# One trapped electron, two grid spacings: which moments survive assignment?

## The model

An electron is trapped in a model oxide beside its interface with silicon. The coordinate $s$ runs from the gate at $s=0$ to the interface at $s=t$, with $t=$ 2 nm. The grid has these spacings:

- $h=$ 0.25 nm along $s$ in the oxide, and along both in-plane axes everywhere;
- $H=$ 0.5 nm along $s$ in the silicon.

The planes of nodes in the oxide lie at $s_k=kh$, with $k=0$ at the gate and $k=N=8$ at the interface. Each control volume reaches halfway to the neighbouring nodes, so a node on plane $k$ has the volume $V_k=h^2\ell_k$, with

$$\ell_k=h\quad(0<k<N),\qquad \ell_N=\frac{h+H}{2}.$$

The electron sits in the last oxide cell, at the fraction $f=$ 0.6 of the way from plane $N-1$ to plane $N$:

$$s_e=t-(1-f)h .$$

That is 0.100 nm from the interface. Here $e>0$ is the elementary charge, so the electron carries $-e$.

**What we want.** Let $\Phi_k$ be the mean potential on plane $k$. We seek $\Delta V$, the change in $\Phi_0-\Phi_N$ that the electron causes when the silicon is held at flat band: no mean field and no mean net charge of its own. The sides of the device are periodic, its area is $A=L^2$ with $L=$ 20 nm, and the oxide has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with an assumed $\varepsilon_r=$ 3.9. All potentials and charges below are the changes due to the electron.

Write the charge on plane $k$ as $-e\,p_k$. Summed over a plane, the in-plane fluxes cancel. Gauss's law for planes $k$ to $N$ then gives

$$\frac{\varepsilon A}{h}\left(\Phi_k-\Phi_{k-1}\right)=-e\sum_{m=k}^{N}p_m ,$$

because no mean flux leaves on the silicon side.

**Predict:** if you add these equations from $k=1$ to $N$, how often does $p_m$ appear?

It appears $m$ times, once for each $k\le m$. Since $mh=s_m$,

$$\boxed{\;\Delta V=\Phi_0-\Phi_N=\frac{e}{\varepsilon A}\sum_{m=1}^{N}p_m s_m\;}$$

The shift measures the first moment of the assigned charge about the gate.

## An attempt that is wrong

> **Warning: this attempt contains an error, and its answer is wrong.**
>
> Linear assignment shares the electron between the two nodes at the ends of its cell, with weights $1-f$ and $f$ along $s$. The in-plane axes are treated alike, so each of the eight corners of the cell gets a product $W_i$ of three such weights.
>
> The solver expects a number density at each node. The grid cell has volume $h^3$, so set
>
> $$n_i=\frac{W_i}{h^3}.$$
>
> The weights add up to one, so one electron has been placed. The solver multiplies each density by its control volume, solves Poisson's equation and returns
>
> $\Delta V=$ 29.0 mV.

Before you read on, choose a quantity whose correct value you know without solving for the potential.

## The symptom

The charge on the gate is such a quantity. No mean flux enters the silicon, so by Gauss's law the gate must carry $+e$, opposite to the one electron in the oxide.

The attempt gives a gate charge of 1.30 $e$. One electron has acquired the charge of 1.30 electrons.

**Predict:** if the electron moves towards plane $N-1$, so that $f\to0$, does the surplus grow or shrink?

It shrinks to zero. The assigned charge depends on where the electron sits, which no conserving rule permits. This points to the interface plane, whose weight is $f$.

## The faulty line

The faulty line is $n_i=W_i/h^3$. A weight is a share of a charge, and the solver turns a density back into a charge by multiplying by $V_i$, not by $h^3$. Summed over each plane, the solver therefore saw

$$p_{N-1}=(1-f)\frac{h}{h}=1-f,\qquad p_N=f\,\frac{\ell_N}{h}=f\,\frac{h+H}{2h}.$$

Their sum is

$$p_{N-1}+p_N=1+f\,\frac{H-h}{2h}.$$

For $H=h$ the surplus vanishes, so a test on a uniform grid cannot reveal this error.

**Predict:** would a check of the dipole moment about the *interface* have caught it?

It would not. The surplus sits at the interface itself, where its lever arm is zero. The moment about the interface is $-e(1-f)(-h)=e(1-f)h$, which is the correct value. When the total charge is wrong, a dipole moment can be right about one origin and wrong about another, so charge has to be checked first.

## The mended derivation

### Step 1: find the weights from the moments

Take one axis and measure position from the left node of the cell. The nodes lie at $0$ and $h$, the electron at $fh$. Treat the assigned charges as points at the nodes, and require the correct total charge and the correct first moment:

$$w_0+w_1=1,\qquad 0\cdot w_0+h\,w_1=fh .$$

**Predict:** how much freedom is left?

None. Two equations fix two weights:

$$w_0=1-f,\qquad w_1=f .$$

This step used the length of the cell that holds the electron and no other spacing. The weights in the wrong attempt were therefore sound, even beside the coarser silicon grid.

In three dimensions the weight of a corner is the product of one weight per axis. The sum of the products is $1\cdot1\cdot1=1$. In the first moment along $s$, the two in-plane sums each give one and leave the one-axis result. Total charge and all three components of the dipole moment are conserved.

### Step 2: find what is not conserved

A point electron has zero spatial variance. The assigned charge has

$$\sigma^2=\sum_j w_jx_j^2-\Big(\sum_j w_jx_j\Big)^2=fh^2-f^2h^2=h^2f(1-f).$$

**Predict:** where in the cell is this spurious spread largest?

Write $f(1-f)=\tfrac14-\left(f-\tfrac12\right)^2$. The maximum lies at the cell centre, so

$$0\le\sigma^2\le\frac{h^2}{4}.$$

The same formula holds for each axis with its own fraction. For this electron the variance along $s$ is 0.0150 nm², a root-mean-square width of 0.122 nm. The bound for this cell is 0.0156 nm².

### Step 3: turn charge into density

Let each node's control volume contain exactly its share:

$$n_iV_i=W_i\quad\Longrightarrow\quad \boxed{\,n_i=\frac{W_i}{V_i}\,},\qquad \rho_i=-\frac{eW_i}{V_i}.$$

On plane $N-1$ the density is unchanged. On the interface plane it is the faulty density times $h/\ell_N=$ 0.667. The solver's multiplication by $V_i$ now returns $W_i$, whatever the volumes are.

### Step 4: compute the shift again

The plane charges are $p_{N-1}=1-f$ and $p_N=f$, so

$$\sum_m p_ms_m=(1-f)(t-h)+ft=t-(1-f)h=s_e ,$$

$$\Delta V=\frac{e\,s_e}{\varepsilon A}.$$

This gives $\Delta V=$ 22.0 mV, and the gate carries $+e$.

**Predict:** does the spurious variance from Step 2 alter this shift?

It does not. The formula for $\Delta V$ is linear in $s_m$, so it responds to the first moment, which is conserved. A quantity quadratic in position does respond: the assigned charge gives $\sum_jw_jx_j^2=(fh)^2+\sigma^2$ where the point electron gives $(fh)^2$.

## The size of the error

Subtract the correct shift from the faulty one. The surplus charge sits at $s=t$, so

$$\Delta V_{\text{wrong}}-\Delta V=\frac{e\,t}{\varepsilon A}\,f\,\frac{H-h}{2h}.$$

In this model the excess is 6.96 mV, or 31.6 % of the correct shift. The charge is too large by 30 %.

The faulty and correct shifts coincide when the electron is on plane $N-1$, and the gap between them widens in proportion to $f$ as it moves towards the interface. Both are plotted against $f$ for linear assignment, with $h=$ 0.25 nm, $H=$ 0.5 nm, $t=$ 2 nm, $L=$ 20 nm and $\varepsilon_r=$ 3.9 held fixed; the vertical line marks the electron considered here.

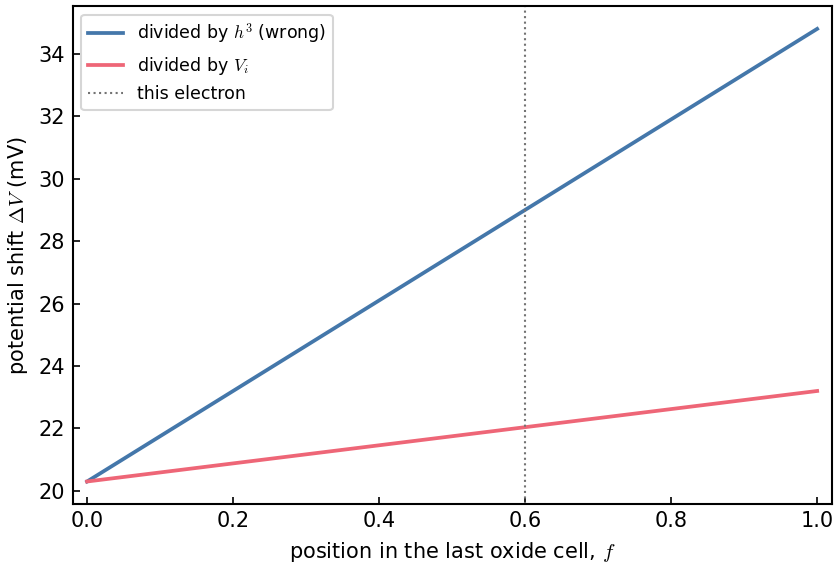

### A tempting repair

Suppose you keep the faulty densities and divide them all by the surplus factor, so that the total becomes one electron.

**Predict:** is the result now correct?

The charge is, but the dipole moment is not. The moment about the interface was correct before the division, and the division spoils it. The centroid now lies at a distance

$$\frac{(1-f)h}{1+f(H-h)/(2h)}$$

from the interface: 0.0769 nm instead of 0.100 nm. One common factor cannot replace division by each node's own volume.

### Nearest-node assignment

Now give the whole electron to the nearest node, again dividing by that node's volume. Charge is conserved and the spatial variance stays zero, but along each axis the electron moves by

$$h\min(f,1-f)\le\frac h2 .$$

Here the nearest plane is the interface, and the displacement along $s$ is 0.100 nm. The first moment, and with it $\Delta V$, changes accordingly.

| Assignment | Charge / $(-e)$ | $\sum p_ms_m$ (nm) | $\Delta V$ (mV) |
|---|---:|---:|---:|
| Linear, divided by each $V_i$ | 1 | 1.900 | 22.04 |
| Linear, divided by $h^3$ (wrong) | 1.30 | 2.500 | 29.00 |
| The wrong densities, rescaled | 1 | 1.923 | 22.31 |
| Nearest node, divided by $V_i$ | 1 | 2.000 | 23.20 |

## Test yourself

**Question.** The electron moves to the centre of the same cell. Predict the surplus charge of the faulty rule, the variance of the correct rule along $s$, and the greatest possible displacement by nearest-node assignment along that axis.

**Answer.** Set $f=\tfrac12$. The surplus is $(H-h)/(4h)$ of an electron, which is 0.250. The variance reaches its bound $h^2/4$. The two planes are equally near, and either choice displaces the electron by $h/2=$ 0.125 nm. Linear assignment places the centroid correctly and pays with spread; nearest-node assignment avoids the spread and pays with displacement.